Orbital dependence of the independent electron pair approximation

The independent electron pair approximation (IEPA) finds a correlation energy for each pair of occupied spin orbitals separately and adds the results. A rotation of the occupied orbitals among themselves leaves the Hartree–Fock determinant unchanged, but it changes the pairs. We derive what this does to the IEPA energy of two non-interacting two-electron bonds and compare with full configuration interaction (CI) in the same orbital basis. At each "Predict", work out your own answer before reading on.

1. Premises and conventions

P1. There are two identical units, A and B, with a spin-free Hamiltonian. Each has two electrons and two real orthonormal spatial orbitals. Each unit is symmetric under a reflection that exchanges its two sites. Orbital 1 is even and orbital 2 is odd under this reflection, as in a minimal-basis H₂ molecule or a two-site π bond. The four orbitals are A₁, A₂, B₁ and B₂, and the letters X and Y stand for A or B.

P2. The units are in the limit of infinite separation. Every integral that contains orbitals of both units is zero, so H = H_A + H_B.

P3. The reference determinant Φ₀ has A₁ and B₁ doubly occupied. Correlation energies are measured from its energy E₀.

One-electron integrals are written h₁₁, h₂₂ and h₁₂. The two-electron integral (pq|rs) is the repulsion between the orbital products pq and rs. Within one unit,

J₁₁ = (11|11), J₂₂ = (22|22), J₁₂ = (11|22), K = (12|12),

and we take K > 0. Integrals that contain orbital 2 an odd number of times vanish by parity. For spin orbitals we write ⟨ij||rs⟩ = (ir|js) − (is|jr), where an integral is zero if either of its products joins opposite spins. Matrix elements between determinants follow from the Slater–Condon rules.

The Fock operator f cannot connect orbitals 1 and 2, by parity, or different units, by P2. The four orbitals are therefore canonical Hartree–Fock orbitals, with energies

ε₁ = h₁₁ + J₁₁, ε₂ = h₂₂ + 2J₁₂ − K. (1)

We abbreviate g = ε₂ − ε₁ and W = 2J₁₂ − K, and we take g > 0.

2. The full CI energy

Predict: which configurations of one unit mix with the configuration 1², in which orbital 1 is doubly occupied?

A configuration with one electron in each orbital is odd and cannot mix with the even 1². That leaves 2², which couples to 1² through K. The two energies are 2h₁₁ + J₁₁ and 2h₂₂ + J₂₂. Call their difference 2Δ. Equation (1) gives h₂₂ − h₁₁ = g + J₁₁ − W, so

2Δ = 2(g − W) + J₁₁ + J₂₂
   = 2(ε₂ − ε₁ + K) + J₁₁ + J₂₂ − 4J₁₂. (2)

A reference at energy zero, coupled by an element v to one state at energy 2δ, has the secular equation e(e − 2δ) = v². Its lower root is

e = δ − √(δ² + v²). (3)

One unit thus has the correlation energy Δ − √(Δ² + K²). Because H = H_A + H_B, the antisymmetrised product of the two unit wavefunctions is an eigenstate of the dimer, and the energies add:

E_FCI = 2[Δ − √(Δ² + K²)]. (4)

This is the full CI correlation energy of the lowest state in which each unit is an even two-electron singlet. It does not depend on the choice of orbitals, because an orbital rotation maps the space of all determinants onto itself.

3. The pair problem

Let Φ(ij→rs) be the double excitation obtained from Φ₀ by replacing the occupied spin orbitals i and j, in place, by the virtual spin orbitals r and s. For one fixed pair ij, form the matrix of H − E₀ in the space spanned by Φ₀ and all the Φ(ij→rs). The pair energy e(ij) is the lowest eigenvalue whose eigenvector has a non-zero component along Φ₀. Spin-orbital IEPA is defined by

E_IEPA = Σ e(ij), summed over distinct pairs.

Our four electrons form six pairs.

Predict: can a rotation of the virtual orbitals change a pair energy?

It cannot. A double excitation into rotated virtual orbitals is a linear combination of the original double excitations from the same pair ij. The space is the same, and so are the eigenvalues. We may therefore keep the virtual orbitals A₂ and B₂ localised, and the results will hold for delocalised virtual orbitals too.

All determinants of one pair problem share the two occupied spin orbitals other than i and j. The two active electrons move in the field of those two spectators. Their one-electron operator f′ is the Fock operator with the contributions of i and j removed:

f′(r,s) = f(r,s) − ⟨ri||si⟩ − ⟨rj||sj⟩.

Apart from a constant common to all these determinants, the one with active electrons in r and s has the energy f′(r,r) + f′(s,s) + ⟨rs||rs⟩. For the reference itself, f′(i,i) = ε_i − ⟨ij||ij⟩ and likewise for j, so this energy is ε_i + ε_j − ⟨ij||ij⟩. Subtraction gives the diagonal element of H − E₀:

d = ε_r + ε_s − ε_i − ε_j + ⟨ij||ij⟩ + ⟨rs||rs⟩
    − ⟨ri||ri⟩ − ⟨rj||rj⟩ − ⟨si||si⟩ − ⟨sj||sj⟩. (5)

The coupling of Φ(ij→rs) to Φ₀ is ⟨ij||rs⟩. Two double excitations into rs and r′s are coupled by f′(r,r′) + ⟨rs||r′s⟩. Two with no virtual spin orbital in common, rs and r′s′, are coupled by ⟨rs||r′s′⟩.

4. Rotating the occupied orbitals

For both spins, α and β, take the occupied orbitals

a = A₁ cos θ + B₁ sin θ,
b = −A₁ sin θ + B₁ cos θ. (6)

The angle θ = 0 gives localised orbitals. The angle θ = π/4 gives delocalised orbitals, shared equally between the units.

Predict: does the requirement that the orbitals be canonical select an angle?

It does not. The rotation has determinant 1, so Φ₀ and the Fock operator are unchanged. Both A₁ and B₁ have the eigenvalue ε₁, so a and b are canonical orbitals of energy ε₁ at every θ.

Let p and q each stand for a or b, and write p = p_A A₁ + p_B B₁. Expand each integral in the localised orbitals and use P2 to discard the terms that contain both units:

(pp|qq) = (p_A² q_A² + p_B² q_B²) J₁₁,
(pp|X₂X₂) = p_X² J₁₂,
(pX₂|qX₂) = p_X q_X K,
(pA₂|qB₂) = 0. (7)

Predict: what do the two same-spin pairs contribute?

The Hamiltonian conserves the spin projection, so the pair (aα, bα) has one candidate excitation, into A₂α and B₂α. Its coupling to Φ₀ is (aA₂|bB₂) − (aB₂|bA₂), and both terms vanish by (7). This pair energy is zero at every θ, and the same argument applies to (aβ, bβ).

Four opposite-spin pairs (pα, qβ) remain. Each has four double excitations of the right spin projection, into X₂α and Y₂β. Every matrix element between two different ones consists of integrals that contain both A₂ and B₂, so it vanishes. The two excitations with X ≠ Y also have no coupling to Φ₀, by the last line of (7), and they drop out.

We are left with the two excitations that put both electrons into the same orbital X₂. Call them Φ(pq→X). In (5), the orbital energies give 2g, the term ⟨ij||ij⟩ is (pp|qq), and ⟨rs||rs⟩ is J₂₂. The four subtracted terms are, in order,

p_X²(J₁₂ − K), q_X² J₁₂, p_X² J₁₂, q_X²(J₁₂ − K),

since exchange enters between equal spins. Their sum is (p_X² + q_X²)W. The coupling to Φ₀ and the diagonal element are thus

v_X = p_X q_X K,
d_X = 2g + (p_A² q_A² + p_B² q_B²) J₁₁ + J₂₂ − (p_X² + q_X²) W. (8)

In the basis Φ₀, Φ(pq→A), Φ(pq→B), the pair matrix has the rows

( 0, v_A, v_B ),
( v_A, d_A, 0 ),
( v_B, 0, d_B ).

Set the coefficient of Φ₀ to 1. The second and third rows give the other coefficients as v_X/(e − d_X), and the first row becomes

e = −v_A²/(d_A − e) − v_B²/(d_B − e). (9)

A term with v_X = 0 is absent.

5. Localised orbitals

Predict: how many pairs contribute at θ = 0?

Two do. For (aα, aβ), equation (8) gives v_A = K, v_B = 0 and d_A = 2(g − W) + J₁₁ + J₂₂ = 2Δ. By (3) the pair energy is Δ − √(Δ² + K²), and (bα, bβ) gives the same on unit B. For (aα, bβ) and (bα, aβ), the product p_X q_X is zero on both units, so these pair energies vanish. Hence

E_loc = 2[Δ − √(Δ² + K²)] = E_FCI. (10)

A single unit has one pair, whose pair problem is the CI problem of section 2. Equation (10) therefore says that IEPA with localised orbitals is size consistent here: the energy of the non-interacting dimer is the sum of the energies of its units.

6. Delocalised orbitals

Predict: at θ = π/4 every squared coefficient is 1/2. What happens to the couplings, and which terms of 2Δ change?

All four opposite-spin pairs now have v_X = ±K/2 on both units. In d_X the terms in J₁₁ and W are half of what they are in 2Δ, while 2g and J₂₂ stay as they were. Both diagonal elements have the same value, which we call 2D:

2D = 2g + J₁₁/2 + J₂₂ − W
   = 2(ε₂ − ε₁) + J₁₁/2 + J₂₂ − 2J₁₂ + K. (11)

Because the two excitations are degenerate and uncoupled, any normalised combination of them also has the diagonal element 2D. Choose

Ψ(pq) = √2 [p_A q_A Φ(pq→A) + p_B q_B Φ(pq→B)]. (12)

It is normalised, since each product p_X q_X is ±1/2. Its coupling to Φ₀ is √2 (1/4 + 1/4)K = K/√2, and the combination orthogonal to it has zero coupling. Equation (3) gives each of the four pairs the energy D − √(D² + K²/2), so

E_deloc = 4[D − √(D² + K²/2)]. (13)

Predict: there are twice as many contributing pairs as before, each with half the squared coupling. Do the two changes cancel?

To compare (10) and (13), multiply and divide each by the sum of its two terms:

E_loc = −2·K² / [Δ + √(Δ² + K²)],
E_deloc = −2·K² / [D + √(D² + K²/2)]. (14)

The changes cancel in the numerator. The denominators differ in two places: K² is halved under the root, and Δ is replaced by D, where (2) and (11) give

2D − 2Δ = W − J₁₁/2 = 2J₁₂ − K − J₁₁/2. (15)

Whenever the denominators in (14) are unequal, one Hamiltonian and one reference determinant yield two different IEPA energies. IEPA is then neither invariant under the rotation (6) nor size consistent with the delocalised orbitals. Section 9 proves the inequality for a whole family of models.

7. The omitted matrix elements

Predict: which matrix elements of H account for the difference between D and Δ?

They are the elements between double excitations of different pairs, which occur in none of the pair matrices. To see this, invert (6): the sum of p_X p over p = a, b is X₁. A double excitation is linear in each of the two orbitals that it empties. The sum of p_X q_X Φ(pq→X) over all four pairs is therefore the local excitation Λ_X, which takes both electrons of unit X from X₁ to X₂. With (12),

(1/2) Σ Ψ(pq) = (Λ_A + Λ_B)/√2.

Take the expectation value of H − E₀ on both sides. On the right, each Λ_X has the diagonal element 2Δ, and the two are uncoupled because they differ in four spin orbitals. The result is 2Δ. On the left there are four diagonal elements 2D and twelve elements between different pairs, all with weight 1/4. If C is the sum of those twelve, then 2D + C/4 = 2Δ, or

C = 8(Δ − D). (16)

Delocalisation spreads each local excitation over four pairs, and IEPA discards the couplings that would restore its excitation energy from 2D to 2Δ.

8. Perturbation orders

Predict: at which order of Møller–Plesset perturbation theory can the angle first appear?

Let F be the sum of the Fock operators of the electrons, and replace H by F + λ(H − F). Measured from the reference energy at the same λ, the pair matrix has the couplings λv_X and the diagonal elements 2g + λ(d_X − 2g). For g > 0 and small λ, equation (9) shows that e is of order λ². The e in its denominators then first matters at order λ⁴, and expansion gives

e = −λ² Σ v_X²/(2g) + λ³ Σ v_X²(d_X − 2g)/(4g²) + O(λ⁴), (17)

with sums over X = A, B. Now add the four pairs. For each X, equation (6) gives a_X² + b_X² = 1, so the sum of v_X² over the pairs is (a_X² + b_X²)²K² = K². The two units together give twice this, and the coefficient of λ² is

E⁽²⁾ = −K²/g at every θ. (18)

This is the second-order Møller–Plesset (MP2) energy. It is invariant because its denominator, 2g, is the same for all pairs at all angles.

In the λ³ term, every coupled excitation has d_X = 2Δ at θ = 0 and d_X = 2D at θ = π/4. Therefore

E⁽³⁾_loc = K²(Δ − g)/g²,
E⁽³⁾_deloc = K²(D − g)/g². (19)

These differ by K²(D − Δ)/g². For D ≠ Δ, the IEPA energy is thus invariant through second order and depends on the orbitals from third order on.

9. Two distant ethylene π bonds

Describe each π bond by a Pariser–Parr–Pople model with two equivalent orthonormal site orbitals, μ and ν. The hopping element between them is −t. The on-site repulsion is (μμ|μμ) = (νν|νν) = U, and the intersite repulsion is (μμ|νν) = V. Two-electron integrals that contain the product μν are set to zero. We take t > 0 and U > V ≥ 0.

Orbitals 1 and 2 are (μ + ν)/√2 and (μ − ν)/√2. The common site energy cancels in their difference, so h₂₂ − h₁₁ = 2t. Inside a two-electron integral, the square of either orbital reduces to (μ² + ν²)/2, and their product is (μ² − ν²)/2. Hence

J₁₁ = J₂₂ = J₁₂ = (U + V)/2, K = (U − V)/2, W = U/2 + (3/2)V.

Equations (1), (2) and (11) become

g = 2t + V, Δ = 2t, D = 2t + U/8 + (5/8)V = Δ + K/4 + (3/4)V. (20)

Predict: do delocalised orbitals give too much correlation energy in this model, or too little?

They give too little. The second denominator in (14) increases with D, so it suffices to show that it exceeds the first at the smallest allowed value, D = Δ + K/4. With Q = √(Δ² + K²), the claim reads

√[(Δ + K/4)² + K²/2] > Q − K/4.

Both sides are positive. The square of the left side minus the square of the right is (K/2)(Δ + Q − K), which is positive because Δ > 0 and Q > K. Thus E_loc < E_deloc < 0 throughout the stated parameter range.

For the numerical illustration, assume the model parameters t = 2.5 eV, U = 11 eV and V = 7 eV. They give K = 2.00 eV, g = 12.00 eV, Δ = 5.00 eV and D = 10.75 eV. The full CI correlation energy (4) of the model is -0.770 eV.

The pair energies follow from (10) and (13), and at the intermediate angle π/6 from the matrix with the elements (8). Exchanging the labels A and B in (8) shows that (bα, bβ) has the same energy as (aα, aβ). Exchanging p and q does the same for (bα, aβ) and (aα, bβ). Each total is therefore twice the sum of the two pair energies listed.

At θ = 0:
e(aα, aβ) = -0.3852 eV, e(aα, bβ) = 0, E_IEPA = -0.770 eV.

At θ = π/6:
e(aα, aβ) = -0.1603 eV, e(aα, bβ) = -0.0734 eV, E_IEPA = -0.467 eV.

At θ = π/4:
e(aα, aβ) = e(aα, bβ) = -0.0926 eV, E_IEPA = -0.370 eV.

The MP2 energy (18) is -0.333 eV at all three angles. The third-order terms (19) already differ: -0.194 eV with localised orbitals and -0.035 eV with delocalised ones.

IEPA recovers the whole correlation energy of the model at θ = 0, 61% of it at θ = π/6 and 48% at θ = π/4. With delocalised orbitals it places the two non-interacting π bonds 0.400 eV above the sum of their separately computed energies.

The correlation energy E_IEPA and its two parts, 2e(aα, aβ) and 2e(aα, bβ), are plotted against θ for t = 2.5 eV, U = 11 eV and V = 7 eV, with the invariant full CI and MP2 energies as horizontal lines. IEPA meets full CI only at θ = 0 and θ = π/2, where the orbitals are localised. As they delocalise, the pair (aα, aβ) loses more correlation energy than (aα, bβ) gains, and the total rises to a maximum at θ = π/4, only 0.037 eV below the MP2 energy.

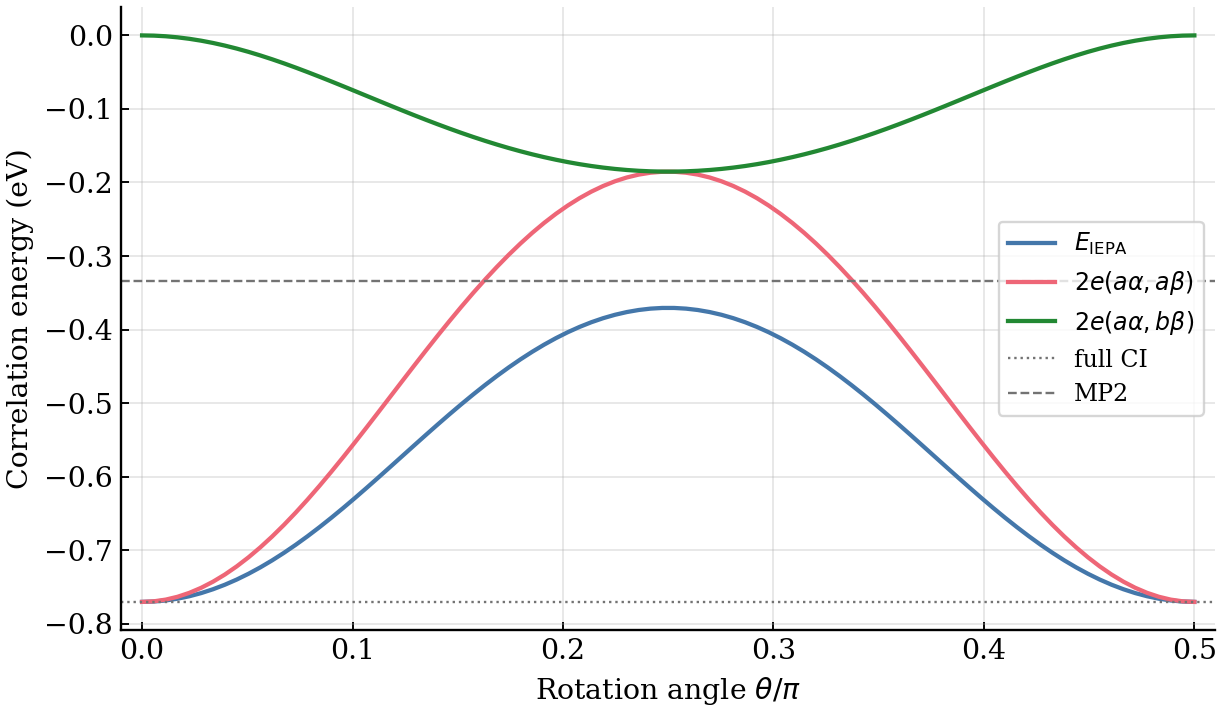

